The inverse of the ultrasoft overlap operator

In the ultrasoft pseudopotential scheme the pseudo-wavefunctions satisfy H|ψ⟩ = εS|ψ⟩ and are normalised by ⟨ψ|S|ψ⟩ = 1, with the overlap operator

S = 1 + Σ_ij |β_i⟩ q_ij ⟨β_j|.

The index i runs over all N_p projectors of the system, so it labels both an atom and a channel on that atom. The matrix q of integrated augmentation charges is Hermitian and has no elements between different atoms. It may be singular, and the projectors need not be orthogonal.

Let B be the map that turns a column of N_p numbers y_i into the function Σ_i y_i|β_i⟩. Its adjoint B† turns |ψ⟩ into the column of projections ⟨β_i|ψ⟩. Then

S = 1 + BqB†,  O = B†B,  O_ij = ⟨β_i|β_j⟩.  (1)

The matrix O is Hermitian, and it is positive semidefinite because y†Oy is the squared norm of By.

Problem 1. The inverse

(a) Assuming that 1 + Oq is invertible, find S⁻¹ in the form 1 − BMB† and show that M is Hermitian.
(b) Express the conditions for S to be invertible and to be positive definite through the matrix Oq.

Solution

(a) Multiply out, using B†B = O:

(1 + BqB†)(1 − BMB†) = 1 + B[q − (1 + qO)M]B†.

The bracket vanishes if (1 + qO)M = q. The matrix 1 + qO is the adjoint of 1 + Oq and is therefore invertible. Since (1 + qO)q = q(1 + Oq), the solution can be written in two ways:

M = (1 + qO)⁻¹q = q(1 + Oq)⁻¹.  (2)

Each form is the adjoint of the other, so M = M†. The product in the opposite order is 1 + B[q − M(1 + Oq)]B†, which equals 1 by the second form. Hence

S⁻¹ = 1 − Σ_ij |β_i⟩ [q(1 + Oq)⁻¹]_ij ⟨β_j|.  (3)

This is the Woodbury identity in a form that does not require q⁻¹. The inverse has the same structure as S, with −M in place of q, and the matrix to be inverted has dimension N_p whatever the size of the basis.

(b) Suppose BqB†|ψ⟩ = λ|ψ⟩ with λ ≠ 0. Then y = B†|ψ⟩ is nonzero, and applying B† gives Oqy = λy. Conversely, if Oqy = λy with λ ≠ 0, the function Bqy is nonzero, because B†Bqy = λy, and it is an eigenfunction of BqB† with eigenvalue λ.

The eigenvalues of S that differ from 1 are therefore the numbers 1 + λ, where λ runs over the nonzero eigenvalues of Oq. These are real because S is Hermitian. Thus S is invertible if and only if 1 + Oq is, and S is positive definite if and only if every eigenvalue of Oq exceeds −1.

Problem 2. On-site and intersite parts

Write O = O₀ + W, where O₀ contains the blocks within single atoms and W the blocks between different atoms. Assume that 1 + Oq and 1 + O₀q are both invertible.

(a) Find M when each projector vanishes outside a sphere about its atom and no two spheres overlap.
(b) For W ≠ 0, construct an iteration for M that inverts nothing larger than an atomic block, and find when it converges.
(c) Does a positive definite S guarantee convergence?

Solution

(a) Projectors on different atoms are nowhere nonzero together, so W = 0. Products and inverses of block-diagonal matrices are block diagonal, and M reduces to

M₀ = q(1 + O₀q)⁻¹ = (1 + qO₀)⁻¹q.  (4)

Each block of M₀ is built from the projectors and charges of one atom and does not depend on the positions of the others.

(b) Write the equation for M as (1 + qO₀)M = q − qWM and multiply from the left by (1 + qO₀)⁻¹:

M = M₀ − M₀WM.

This gives the iteration, started from M₀,

M_(n+1) = M₀ − M₀WM_n.  (5)

Subtraction shows that each step multiplies the error M_n − M from the left by −M₀W. The initial error is M₀ − M = M₀WM, so

M_n − M = −(−M₀W)^(n+1) M.  (6)

Let ρ be the spectral radius of M₀W, the largest modulus of its eigenvalues. If ρ < 1 the powers tend to zero and M_n → M. The condition is also necessary. An eigenvector of M₀W with nonzero eigenvalue lies in the range of M₀, which by (2) and (4) is the range of q and of M. If its eigenvalue has modulus 1 or more, the right side of (6) cannot tend to zero.

(c) No. Take three atoms with one normalised projector each, all mutual overlaps equal to 3/4, and q equal to 4 times the unit matrix. The eigenvalues of W are 3/2, −3/4 and −3/4. Those of O are 5/2, 1/4 and 1/4, so O is an admissible overlap matrix and S is positive definite. But M₀ is 4/5 times the unit matrix, and ρ = 6/5. The iteration diverges, while (3) remains valid.

Problem 3. Crystals and plane waves

A crystal has N cells of volume Ω with periodic boundary conditions, lattice vectors R and reciprocal lattice vectors G. Its projectors are β_μR(r) = β_μ(r − R), where μ labels the atom and channel within a cell. Find S⁻¹ at wavevector k in the plane-wave basis, first for the complete basis and then for a finite cutoff.

Solution

Form the Bloch sums

|β_μk⟩ = N^(−1/2) Σ_R exp(ik·R) |β_μR⟩.

This transformation of the projectors is unitary, and q is the same in every cell. Bloch sums with different k are orthogonal. Hence S separates into one operator of the form (1) for each k, with the q of one cell and the overlap matrix

O_μν(k) = Σ_R exp(ik·R) ⟨β_μ0|β_νR⟩.  (7)

Define F_μ(K) = ∫ exp(−iK·r) β_μ(r) d³r. The component of |β_μk⟩ along the normalised plane wave (NΩ)^(−1/2) exp[i(k + G)·r] is F_μ(k + G)/√Ω. Completeness of the plane waves gives a second expression,

O_μν(k) = (1/Ω) Σ_G F_μ(k + G)* F_ν(k + G).  (8)

With M(k) = q[1 + O(k)q]⁻¹, equation (3) becomes

(S⁻¹)_GG′ = δ_GG′ − (1/Ω) Σ_μν F_μ(k + G) M_μν(k) F_ν(k + G′)*.  (9)

For spheres that do not overlap, the on-site terms alone survive in (7), and M(k) = M₀ at every k. Nonzero overlaps between projectors in different cells give terms with R ≠ 0 in (7) and make O(k) depend on k.

A cutoff retains the plane waves with ħ²|k + G|²/2mₑ ≤ E_c, where mₑ is the electron mass. If P projects onto them, the truncated overlap matrix is (1) with B replaced by PB. Problem 1 then applies with

Oᶜ = B†PB = O − B†(1 − P)B.

Equation (9) therefore inverts the truncated matrix when the sum (8) runs over the retained plane waves. The subtracted term need not be block diagonal or independent of k, so the conclusion of Problem 2(a) refers to the complete basis.

Problem 4. Five d projectors on an fcc lattice

Let h_n(t) = (2ⁿ n! √π)^(−1/2) H_n(t) exp(−t²/2) be the orthonormal Hermite functions, and abbreviate h_l(x)h_m(y)h_n(z) as [lmn]. Define

b_xy = [110],  b_xz = [101],  b_yz = [011],
b_(x²−y²) = ([200] − [020])/√2,
b_(z²) = (2[002] − [200] − [020])/√6.

These orthonormal functions equal π^(−3/4) exp(−r²/2) times 2xy, 2xz, 2yz, x² − y² and (2z² − x² − y²)/√3. They share one radial factor and carry the five real harmonics of angular momentum 2.

Place the projectors β_μ(r) = σ^(−3/2) b_μ(r/σ), of width σ, on an fcc lattice of cubic lattice constant a. Find O(k) for k = (2π/a)(0, 0, ξ), which runs from Γ at ξ = 0 to X at ξ = 1, (a) from (7) restricted to nearest neighbours and (b) from (8).

Solution

Here O₀ = 1. The mirrors x → −x, y → −y and x ↔ y leave both the lattice and k unchanged. The first two separate xy, xz and yz from one another and from the remaining pair, and the third separates x² − y² from z². Thus O(k) is diagonal on this line, with entries O_μ = 1 + W_μ.

(a) For a displacement D along one axis put w = D²/2σ². In the integral ∫ h_m(t) h_n(t − D/σ) dt, moving the origin to the midpoint turns the Gaussian factor into exp(−t² − w/2). The Gaussian moments then give exp(−w/2) times

1 for (m, n) = (0, 0),
1 − w for (1, 1),
1 − 2w + w²/2 for (2, 2),
w/√2 for (0, 2) and (2, 0).

For a displacement R, define w_x, w_y and w_z from its three components. Multiplying the one-dimensional integrals gives ⟨β_μ0|β_μR⟩ = exp[−(w_x + w_y + w_z)/2] p_μ, where

p_xy = (1 − w_x)(1 − w_y), and likewise for xz and yz,
p_(x²−y²) = 1 − w_x − w_y + (w_x − w_y)²/4,
p_(z²) = 1 − (w_x + w_y + 4w_z)/3 + (2w_z − w_x − w_y)²/12.  (10)

Set v = a²/8σ² and c = cos πξ. The twelve nearest neighbours form three groups of four, with (w_x, w_y, w_z) equal to (v, v, 0), (v, 0, v) and (0, v, v). The first group has Bloch phase 1. In the other two the phases exp(±iπξ) average to c. Summing (10),

W_xy = 4e^(−v) (1 − v)(1 − v + 2c),
W_xz = W_yz = 4e^(−v) (1 − v)[1 + c(2 − v)],
W_(x²−y²) = e^(−v) [4(1 − 2v) + 2c(2 − v)²],
W_(z²) = e^(−v) [4(1 − 2v/3 + v²/3) + 8c(1 − 5v/3 + v²/12)].  (11)

At Γ these reduce to a triplet, 4e^(−v)(1 − v)(3 − v), and a doublet, e^(−v)(12 − 16v + 2v²).

(b) The Fourier transform of h_n is (−i)ⁿ√(2π) h_n. Every b_μ has total order 2, so F_μ(K) = −(2πσ)^(3/2) b_μ(σK). The cell volume is Ω = a³/4, and G = (2π/a)(n₁, n₂, n₃) with the three integers all even or all odd. With g = 2πσ/a,

O_μ = 4g³ Σ_(n₁,n₂,n₃) [b_μ(gn₁, gn₂, g(n₃ + ξ))]².  (12)

This sum includes the overlaps with all neighbour shells.

Problem 5. A model of fcc Ni

Represent the d channel of fcc Ni by the projectors of Problem 4, with q_μν = q₀δ_μν. Take the assumed parameters a = 3.5 Å, σ = 0.5 Å and q₀ = 0.5; all the results below belong to this model. Use the nearest-neighbour overlaps in (a) to (c).

(a) Find M and the eigenvalues of S⁻¹ at Γ and X, and compare the overlaps with (12).
(b) Find the largest ρ on the line from Γ to X, and the number of steps of (5) that reduces the relative error of M below 10⁻⁶.
(c) Show that the iteration converges throughout the Brillouin zone.
(d) Find the xy element of M at X for a cutoff E_c = 100 eV, and the effect of using the untruncated O instead.

Solution

(a) The parameters give v = 6.125 and g = 0.8976. Since O(k) is diagonal, (2) gives

M_μ = q₀/(1 + q₀O_μ).

By (3), each Bloch sum |β_μk⟩ is an eigenfunction of S⁻¹ with eigenvalue 1 − M_μO_μ = 1/(1 + q₀O_μ). Functions orthogonal to all five have eigenvalue 1.

Point, channel | O from (11) | O from (12) | M | 1 − MO
Γ, xy, xz, yz | 1.1401 | 1.1397 | 0.3185 | 0.6369
Γ, x² − y², z² | 0.9760 | 0.9784 | 0.3360 | 0.6720
X, xy | 1.3195 | 1.3191 | 0.3012 | 0.6025
X, xz, yz | 0.7702 | 0.7697 | 0.3610 | 0.7220
X, x² − y² | 0.8271 | 0.8295 | 0.3537 | 0.7074
X, z² | 1.1889 | 1.1913 | 0.3136 | 0.6272

The two columns of overlaps differ by at most 0.0024, which measures the contribution of the more distant shells at these points.

Inserting the nearest-neighbour overlaps (11) into M_μ = q₀/(1 + q₀O_μ) gives M along the whole line from Γ to X, plotted here for a = 3.5 Å, σ = 0.5 Å and q₀ = 0.5. Without intersite overlaps every channel would lie on the horizontal line, the on-site value 0.3333 from (4). With them the triplet and the doublet at Γ each split into two branches, and the largest departure from that line occurs for xy at X.

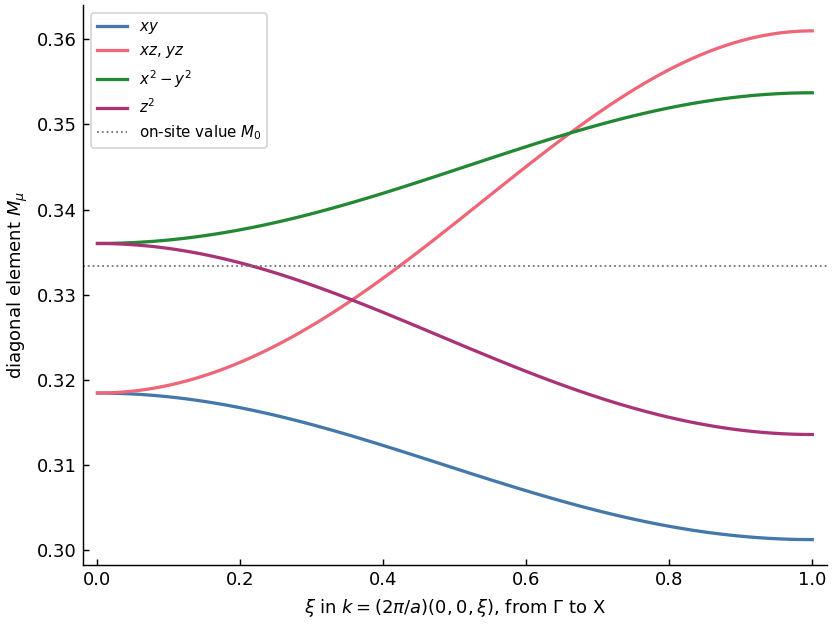

(b) The on-site matrix M₀ is the unit matrix times q₀/(1 + q₀) = 0.3333. Each W_μ is linear in c, so its modulus is largest at an end of the line. The table shows that the maximum belongs to xy at X, where

ρ = q₀W_xy/(1 + q₀) = 0.107.

By (6), the relative error of M_n in this channel has modulus ρ^(n+1). Dropping the intersite overlaps thus overestimates this element by 10.7%. The first iterates are M₁ = 0.29783 and M₂ = 0.30161, on either side of the limit 0.30125. The required accuracy is reached after 6 steps.

(c) For a bond along z, the overlap matrix between two sites is diagonal by the same mirror symmetries. Setting w_x = w_y = 0 and w_z = 2v in (10) gives its distinct entries:

e^(−v)(1 − 8v/3 + 4v²/3) = 0.0759 for z²,
e^(−v)(1 − 2v) = −0.0246 for xz and yz,
e^(−v) = 0.00219 for xy and x² − y².

A rotation of the bond transforms the five functions by an orthogonal matrix. Every nearest-neighbour block therefore has the spectral norm s = 0.0759, the largest of these moduli. For W(k) = O(k) − O₀, the triangle inequality applied to (7) gives ‖W(k)‖ ≤ 12s, and so

ρ ≤ 12s q₀/(1 + q₀) = 0.304 < 1

at every k. By (6), 11 steps suffice to bring ‖M_n − M‖/‖M‖ below 10⁻⁶ anywhere in the zone.

(d) At X, in units of 2π/a, the vectors k + G have squared lengths 1, 2, 5, 6, 9 and so on. The corresponding unit of energy is ħ²(2π/a)²/2mₑ = 12.3 eV, so the cutoff retains the shells up to squared length 6. This set preserves the mirror symmetries, and Oᶜ is diagonal. The retained vectors on which b_xy is nonzero are the four (±1, ±1, 0) and the eight (±1, ±1, ±2). Equation (12) restricted to them gives

Oᶜ_xy = 64 π^(−3/2) g⁷ [exp(−2g²) + 2 exp(−6g²)] = 1.1628,

and the element that belongs in (9) is Mᶜ_xy = q₀/(1 + q₀Oᶜ_xy) = 0.3162.

The complete sum (12) would give M_xy = 0.3013. With that value in (9), the product of the truncated S and the supposed inverse multiplies the truncated xy projector by

(1 + q₀Oᶜ_xy)(1 − M_xy Oᶜ_xy) = 1.0274.

With Mᶜ_xy in place of M_xy the same product equals 1.